# Solution key: finite reaction rate in moisture-limited pit growth

**Total: 20 marks**

## Problem

A GaN transistor carries an SiO₂ passivation of thickness $L$ at room temperature. The film is dry at $t=0$. From then on its outer face, $x=0$, is held at the dissolved-water concentration $C_0$. Water diffuses with constant diffusivity $D$ to the GaN at $x=L$, where it is consumed according to

$$\mathrm{GaN}+\tfrac32\,\mathrm{H_2O}\rightarrow\tfrac12\,\mathrm{Ga_2O_3}+\mathrm{NH_3}.$$

The pit is uniform along the gate finger. Its area $A$ is the cross-sectional area of GaN consumed, and $w$ is the width of film, in the same cross-section, whose water feeds the pit. $V_m$ is the molar volume of GaN, and concentrations are in moles per volume. The width $w$ stays fixed, transport is one-dimensional, and the reaction product adds no diffusion resistance.

If the GaN surface is a perfect sink, $C(L,t)=0$, the late-time pit area is

$$A_0(t)=K(t-\tau),\qquad K=\frac23\,V_m w\,\frac{DC_0}{L},\qquad \tau=\frac{L^2}{6D}.$$

(a) Derive this law and identify where the perfect-sink assumption enters.
(b) Replace the perfect sink by a first-order, irreversible reaction with rate constant $k$ and find the late-time law.
(c) Extract the first correction and interpret it.
(d) Confirm the incubation time by a Laplace transform.
(e) Evaluate the correction for a film of 100 nm after an exposure of 4.0 × 10⁶ s.

## (a) The perfect-sink law (4 marks)

Let $J(t)=-D\,\partial_xC(L,t)$ be the molar flux of water into the GaN surface, and let $Q(t)=\int_0^tJ\,dt'$ be the amount delivered per unit area. Each mole of water consumes $2/3$ mole of GaN. Per unit length of finger the consumed volume is an area, so

$$A(t)=\frac23\,V_m w\,Q(t). \tag{1}$$

To find $Q$ without solving for the full transient, multiply the diffusion equation $\partial_tC=D\,\partial_x^2C$ by $x$ and integrate over the film. Two integrations by parts give

$$\frac{d}{dt}\int_0^L xC\,dx
=D\left[L\,\partial_xC(L,t)-C(L,t)+C_0\right]
=-LJ-D\,C(L,t)+DC_0. \tag{2}$$

The film starts dry, so the integral on the left is zero at $t=0$. Integrating (2) over time gives

$$LQ(t)+D\int_0^tC(L,t')\,dt'=DC_0t-\int_0^LxC(x,t)\,dx. \tag{3}$$

The perfect-sink assumption now enters twice.

1. It removes the second term on the left of (3), because $C(L,t)=0$.
2. It fixes the steady profile needed on the right, $C=C_0(1-x/L)$.

With that profile, $\int_0^LxC\,dx=C_0L^2/6$. Hence at late times

$$Q=\frac{DC_0}{L}\left(t-\frac{L^2}{6D}\right),$$

and (1) gives $A_0=K(t-\tau)$.

*Marks: 1 for (1), 2 for (3), 1 for naming both places where the assumption enters.*

## (b) Finite reaction rate (5 marks)

Let the surface consume water at the rate $kC(L,t)$ per unit area of the film's inner face, with $k$ constant in time and uniform across $w$. The boundary condition becomes

$$-D\,\partial_xC(L,t)=J(t)=k\,C(L,t).$$

The perfect sink is the limit $k\to\infty$ at finite flux. Define the length $\ell$ and the dimensionless ratio $\varepsilon$ by

$$\ell=\frac Dk,\qquad \varepsilon=\frac{\ell}{L}=\frac{D}{kL}.$$

Since $C(L,t)=J/k$, the extra term in (3) equals $\ell Q$, and

$$(L+\ell)\,Q(t)=DC_0t-\int_0^LxC(x,t)\,dx. \tag{4}$$

The steady profile is linear. Equating its diffusive flux to its reaction rate at $x=L$ gives

$$C_{\rm ss}(x)=C_0\left[1-\frac{x}{L(1+\varepsilon)}\right].$$

Its weighted content is

$$\int_0^LxC_{\rm ss}\,dx=C_0L^2\left[\frac12-\frac1{3(1+\varepsilon)}\right]
=\frac{C_0L^2}{6}\,\frac{1+3\varepsilon}{1+\varepsilon}.$$

Substitution in (4) and then in (1) yields the late-time law for any $\varepsilon\ge0$:

$$\boxed{A(t)=\frac{K}{1+\varepsilon}\left[t-\tau\,\frac{1+3\varepsilon}{1+\varepsilon}\right]} \tag{5}$$

At $\varepsilon=0$ this returns $A_0$. For $\varepsilon\to\infty$ the incubation time tends to $3\tau=L^2/(2D)$, while the growth rate tends to zero.

*Marks: 1 for the boundary condition, 1 for (4), 1 for the steady profile, 2 for (5).*

## (c) The first correction (4 marks)

Expand (5) to first order in $\varepsilon$ at fixed $t$ and $\tau$. The two factors become

$$\frac{K}{1+\varepsilon}\simeq K(1-\varepsilon),\qquad
\tau\,\frac{1+3\varepsilon}{1+\varepsilon}\simeq\tau(1+2\varepsilon).$$

The growth rate falls by the fraction $\varepsilon$, and the incubation time rises by the fraction $2\varepsilon$. Their product gives

$$\boxed{A(t)-A_0(t)\simeq-\varepsilon K\,(t+\tau)} \tag{6}$$

The sign inside the bracket is positive. The lower rate contributes $-\varepsilon K(t-\tau)$, and the longer incubation contributes $-2\varepsilon K\tau$.

**Interpretation.** Replace $L$ by $L+\ell$ throughout the perfect-sink law. The rate is then divided by $1+\varepsilon$, and the incubation time is multiplied by $(1+\varepsilon)^2\simeq1+2\varepsilon$. These are the same first-order changes. To this order, a finite reaction rate therefore acts as an additional film thickness $\ell=D/k$. The added incubation time is

$$2\varepsilon\tau=\frac{L}{3k},$$

which does not contain $D$.

**Remainder.** Subtracting the first-order form from (5) leaves

$$A-\left[A_0-\varepsilon K(t+\tau)\right]
=K\left[\frac{\varepsilon^2t}{1+\varepsilon}+\frac{(3\varepsilon^2+\varepsilon^3)\,\tau}{(1+\varepsilon)^2}\right]. \tag{7}$$

This is positive for $\varepsilon>0$, so (6) overstates the loss of pit area relative to (5).

*Marks: 2 for (6), 1 for the equivalent thickness, 1 for the sign of the remainder.*

## (d) Check by Laplace transform (3 marks)

Let a tilde denote the Laplace transform with variable $s$, and set $z=L\sqrt{s/D}$. For a dry initial film, the transformed diffusion equation is $D\,\partial_x^2\tilde C=s\tilde C$, with $\tilde C(0)=C_0/s$. Applying the reaction condition at $x=L$ gives

$$\tilde J(s)=\frac{DC_0}{L}\,\frac{1}{s\left[\varepsilon\cosh z+(\sinh z)/z\right]}.$$

For small $s$ the square bracket expands as

$$\varepsilon\cosh z+\frac{\sinh z}{z}
=(1+\varepsilon)+\frac{1+3\varepsilon}{6}\,z^2+O(z^4).$$

With $\tilde Q=\tilde J/s$ and $z^2=sL^2/D=6\tau s$,

$$\tilde Q(s)=\frac{DC_0}{L(1+\varepsilon)}
\left[\frac1{s^2}-\frac{\tau}{s}\,\frac{1+3\varepsilon}{1+\varepsilon}+O(1)\right].$$

The term $1/s^2$ corresponds to $t$, and $1/s$ corresponds to a constant. The incubation time in (5) is confirmed.

*Marks: 1 for $\tilde J$, 1 for the expansion, 1 for reading off the incubation time.*

## (e) Size in the stated film (4 marks)

The thickness and exposure time are given. The remaining entries are assumed parameters of a model film and surface at room temperature, so the results belong to this model.

| Quantity | Value | Status |
|---|---:|---|
| $L$ | 100 nm | given |
| $t$ | 4.0 × 10⁶ s | given |
| $D$ | 1.0 × 10⁻¹⁶ cm²/s | assumed |
| $k$ | 2.0 × 10⁻¹⁰ cm/s | assumed |
| $C_0$ | 1.0 × 10⁻⁴ mol/cm³ | assumed |
| $V_m$ | 14 cm³/mol | assumed |
| $w$ | 200 nm | assumed |

**Is the exposure late enough?** Let $u=C_{\rm ss}-C$. It obeys the diffusion equation with $u(0,t)=0$ and $-D\,\partial_xu=ku$ at $x=L$. Therefore

$$\frac{d}{dt}\int_0^Lu^2dx=-2k\,u(L,t)^2-2D\int_0^L(\partial_xu)^2dx
\le-\frac{\pi^2D}{2L^2}\int_0^Lu^2dx.$$

The last step uses Wirtinger's inequality for a function that vanishes at $x=0$. Initially $0\le u\le C_0$, so the Cauchy–Schwarz inequality gives

$$\left|\int_0^Lxu\,dx\right|\le\frac{C_0L^2}{\sqrt3}\,e^{-\pi^2Dt/(4L^2)}.$$

By (4) and (1), the transient changes the pit area by at most $KR$, where

$$R=\frac{L^2}{\sqrt3\,D}\,e^{-\pi^2Dt/(4L^2)}.$$

The same bound holds for the perfect sink, where the boundary term vanishes. Here $R$ is 29.9 s. The two transients together are at most $2KR$, which is less than one thousandth of the correction (6) in this model.

**Correction.** The parameters give $\ell=$ 5 nm, $\varepsilon=$ 0.0500 and $\tau=$ 1.67 × 10⁵ s. The pit areas follow from the formulas above:

| Result at the stated exposure | Value |
|---|---:|
| Perfect-sink area $A_0$ | 71.6 nm² |
| First correction, from (6) | −3.89 nm² |
| Area with finite $k$, from (5) | 67.9 nm² |
| Fractional loss, first order | 5.43 % |
| Fractional loss, from (5) | 5.16 % |
| Added incubation time, first order | 1.67 × 10⁴ s |

The fractional loss at first order is

$$\frac{A_0-A}{A_0}\simeq\varepsilon\,\frac{t+\tau}{t-\tau},$$

so $C_0$, $V_m$ and $w$ cancel. They set the absolute pit area, whereas $D$, $k$, $L$ and $t$ set the relative correction.

The gap between the first-order loss and the loss from (5) widens as the reaction slows, until at the left edge the first-order loss exceeds the entire perfect-sink area. Both are plotted against $k$ at fixed $L=$ 100 nm, $D=$ 1.0 × 10⁻¹⁶ cm²/s and $t=$ 4.0 × 10⁶ s, with the assumed $k$ marked.

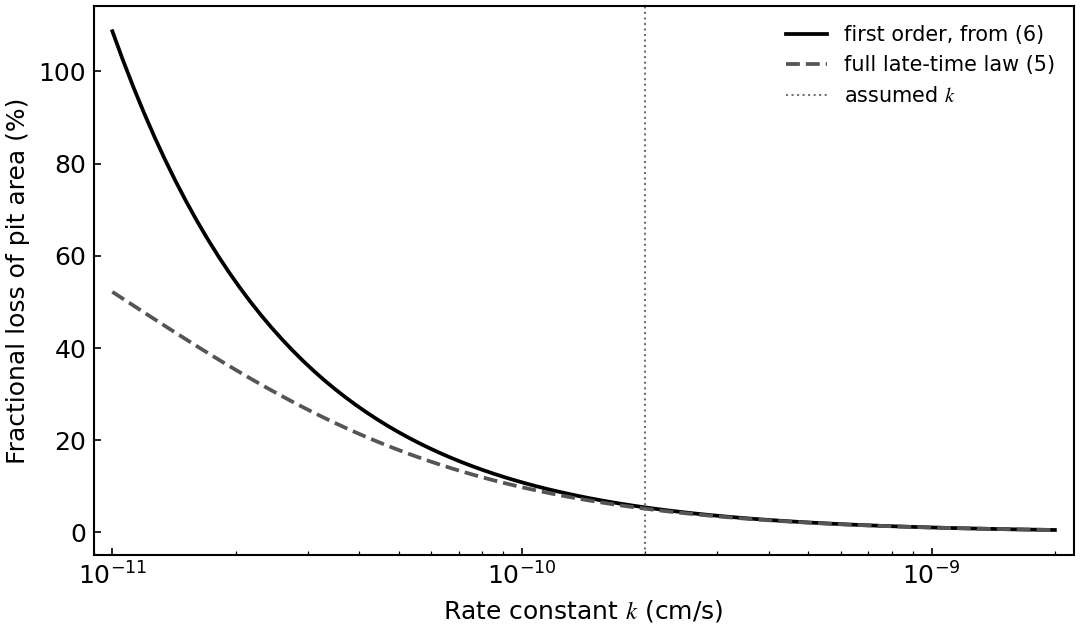

**Consequence for lifetime.** Suppose failure is defined by a critical pit area that the perfect-sink law reaches at time $t_0$. Setting (5) equal to $K(t_0-\tau)$ and solving for the time gives the delay

$$\Delta t=\varepsilon(t_0-\tau)+\frac{2\varepsilon\tau}{1+\varepsilon}
\simeq\varepsilon(t_0+\tau).$$

With $t_0$ equal to the stated exposure, the first-order delay is 2.08 × 10⁵ s and the full expression gives 2.08 × 10⁵ s. Both terms of the full expression are positive for $t_0>\tau$ and $\varepsilon>0$, so the perfect-sink law predicts failure too early when the surface reaction has a finite rate.

*Marks: 1 for the late-time test, 1 for $\varepsilon$ and $\tau$, 1 for the correction to the area, 1 for the direction of the lifetime error.*